# Transmission of a spherical chamber with two ports

N$_2$ at 295 K passes through a spherical chamber of inner diameter 300 mm. Port 1 has a diameter of 100 mm and port 2 one of 150 mm. Which fraction $W_{12}$ of the molecules entering at port 1 leaves at port 2?

**Premises**

- The flow is free-molecular and steady: molecules collide with the wall, not with each other.
- The wall is at the gas temperature and returns every molecule by the cosine law, independently of its arrival direction.
- Each port is a flat, open disc with a thin edge. It leads to a large reservoir of gas in equilibrium, and a molecule that leaves does not return.

**Notation.** The complete sphere has radius $R$ and area $S=4\pi R^2$. The plane of port $j$ has an opening of radius $a_j$ and flat area $A_j=\pi a_j^2$. It cuts off a cap of height $h_j=R-\sqrt{R^2-a_j^2}$ and area $S_j=2\pi Rh_j$. The caps are smaller than a hemisphere and do not overlap. For the ports given here, this requires an angle of more than 49.5° between the port axes, seen from the centre.

## Wrong attempt: flat areas as targets

**This derivation contains an error, and its result is wrong.**

1. A molecule leaving the wall lands with uniform probability per area on the complete sphere. A molecule entering at port 1 lands uniformly on the part of the sphere outside port 1.
2. Port $j$ takes up the area $A_j$ of this spherical target.
3. The first flight therefore ends at port 2 with probability $A_2/(S-A_1)$ and on the wall with probability $(S-A_1-A_2)/(S-A_1)$.
4. From the wall, each flight leaves through port $j$ with probability $A_j/S$. The eventual exit is through port 2 with probability $A_2/(A_1+A_2)$.

Adding the two routes gives

$$W_{12}^{\text{wrong}}=\frac{A_2}{S-A_1}\left[1+\frac{S-A_1-A_2}{A_1+A_2}\right]=\frac{S\,A_2}{(S-A_1)(A_1+A_2)}.$$

For the chamber this is 0.7121.

## The symptom: flow at equilibrium

Fill both reservoirs with N$_2$ at the same pressure and temperature. The same flux $j$ per area then strikes both openings. By the second law there is no net flow, so $jA_1W_{12}=jA_2W_{21}$, or

$$A_1W_{12}=A_2W_{21}.$$

The wrong formula gives instead

$$\frac{A_1W_{12}^{\text{wrong}}}{A_2W_{21}^{\text{wrong}}}=\frac{S-A_2}{S-A_1},$$

which differs from 1 whenever the ports differ in size. For the chamber, the two products are 55.93 cm² and 58.00 cm². The formula predicts a steady flow between two reservoirs in equilibrium.

Equal ports pass this test, but a second test catches them. Let both caps grow to hemispheres. The two discs then coincide, the chamber shrinks to a thin aperture, and $W_{12}$ must be 1. With $A_1=A_2=S/4$, the wrong formula gives 2/3.

## The faulty line

The fault is in line 2. The uniform landing probability in line 1 refers to area on the *sphere*. The flat disc does not lie on the sphere. The piece of sphere behind it is the cap, so the target area is $S_j$, not $A_j$.

A wall point diametrically opposite the centre of port $j$ shows this directly. Its distance from the disc is $L=2R-h_j$. The cosine law gives the probability of hitting the disc:

$$\int_0^{a_j}\frac{L^2}{\pi(r^2+L^2)^2}\,2\pi r\,dr=\frac{a_j^2}{a_j^2+L^2}=\frac{h_j}{2R}=\frac{S_j}{S}.$$

The third form follows from $a_j^2=h_j(2R-h_j)$. For port 2 the probability is 0.06699, whereas line 2 gives 0.06250.

## The mended derivation

**Step 1: flights from the wall.** Take two points on the sphere a distance $d$ apart. The chord makes the same angle $\theta$ with the inward normal at both ends, and $\cos\theta=d/(2R)$. The landing probability per area is

$$\frac{\cos\theta}{\pi}\,\frac{\cos\theta}{d^2}=\frac{1}{4\pi R^2}=\frac1S.$$

It is the same for every pair of points.

**Step 2: the ports.** A straight path from the wall to a point on cap $j$ crosses the plane of port $j$ inside the disc. Conversely, a path leaving through the disc would strike the cap if continued. Each flight from the wall therefore leaves through port $j$ with probability $S_j/S$.

**Step 3: the first flight.** Reservoir 1 sends molecules through its disc uniformly and by the cosine law. Extend their paths backwards to cap 1. The measure $\cos\theta\,dA\,d\Omega$ of a bundle of straight lines is the same on every surface that the bundle crosses. The entering molecules are thus distributed like those from an imaginary cap that emits uniformly by the cosine law, restricted to paths through the disc.

By step 1, the imaginary emission lands uniformly on the complete sphere. The paths through the disc are those that land outside cap 1. This has two consequences:

- Entering molecules land uniformly on the area $S-S_1$.
- The fraction $1-S_1/S$ of the cap's emission passes the disc, so that $A_1=S_1(1-S_1/S)$.

**Step 4: repeated wall collisions.** Let $q$ be the probability that a molecule on the wall eventually leaves through port 2. Summing over the number $n$ of returns to the wall gives

$$q=\sum_{n=0}^{\infty}\left(1-\frac{S_1+S_2}{S}\right)^{n}\frac{S_2}{S}=\frac{S_2}{S_1+S_2}.$$

**Step 5: both routes together.**

$$W_{12}=\frac{S_2}{S-S_1}+\frac{S-S_1-S_2}{S-S_1}\,\frac{S_2}{S_1+S_2}=\frac{S\,S_2}{(S-S_1)(S_1+S_2)}.$$

Multiplication by $A_1=S_1(S-S_1)/S$ gives

$$\boxed{A_1W_{12}=\frac{S_1S_2}{S_1+S_2}}$$

The right-hand side is symmetric in the two ports, as equilibrium demands. For two hemispheres it equals $S/4=A_1$, so $W_{12}=1$. The port positions do not enter, provided that the caps do not overlap.

Step 5 is plotted here as $W_{12}$ against the diameter of port 1, together with the wrong flat-area formula, for a chamber of inner diameter 300 mm with port 2 either 150 mm wide or as wide as the chamber. With the wide port 2, the correct curve dips and returns to 1 when both caps are hemispheres, while the wrong one falls to 2/3. With the smaller port 2, the two formulas stay much closer together.

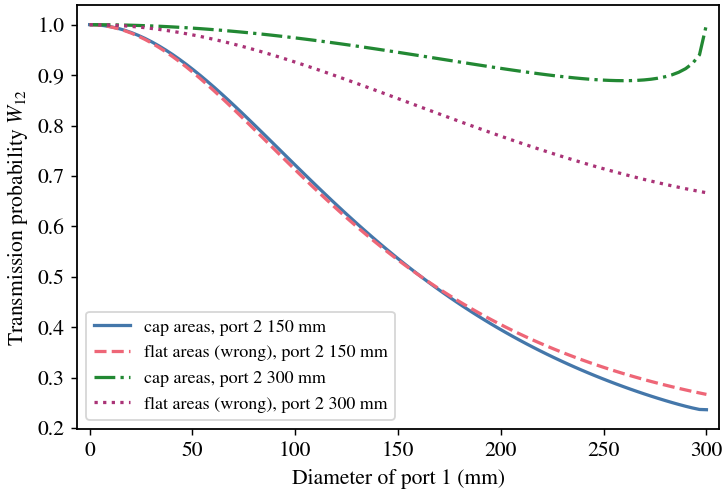

## Size of the error in the chamber

The areas follow from the diameters:

| Port | Flat area $A_j$ (cm²) | Cap area $S_j$ (cm²) |
|---|---:|---:|
| 1 | 78.54 | 80.85 |
| 2 | 176.7 | 189.4 |

The conductance $C$ is defined by $Q=C(p_1-p_2)$, where $Q$ is the throughput in units of pressure times volume per time and $p_j$ is the pressure in reservoir $j$. The flux onto an opening is $n\bar v/4$, with number density $n$ and mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$. Hence

$$C=\frac{\bar v}{4}A_1W_{12}.$$

With $m=$ 28.0 amu, the mean speed is 472.3 m/s.

| Quantity | Flat areas (wrong) | Cap areas (correct) | Relative error |
|---|---:|---:|---:|
| $W_{12}$ | 0.7121 | 0.7215 | −1.30 % |
| $W_{21}$ | 0.3282 | 0.3206 | +2.36 % |
| $C$ from $W_{12}$ (m³/s) | 0.6604 | 0.6691 | −1.30 % |
| $C$ from $W_{21}$ (m³/s) | 0.6848 | 0.6691 | +2.36 % |

The opposite signs can be traced to the port sizes. With $f_j=S_j/S$, expansion to first order in the cap fractions gives

$$\frac{W_{12}^{\text{wrong}}}{W_{12}}\approx1+\frac{f_1(f_1-f_2)}{f_1+f_2}.$$

To this order, the slip lowers the transmission for entry through the smaller port and raises it for entry through the larger one. For equal ports the first-order term vanishes, and the full ratio is $(1-f)/(1-f+f^2)$ with $f=f_1=f_2$. This is below 1, and for two hemispheres it returns the value 2/3 found above.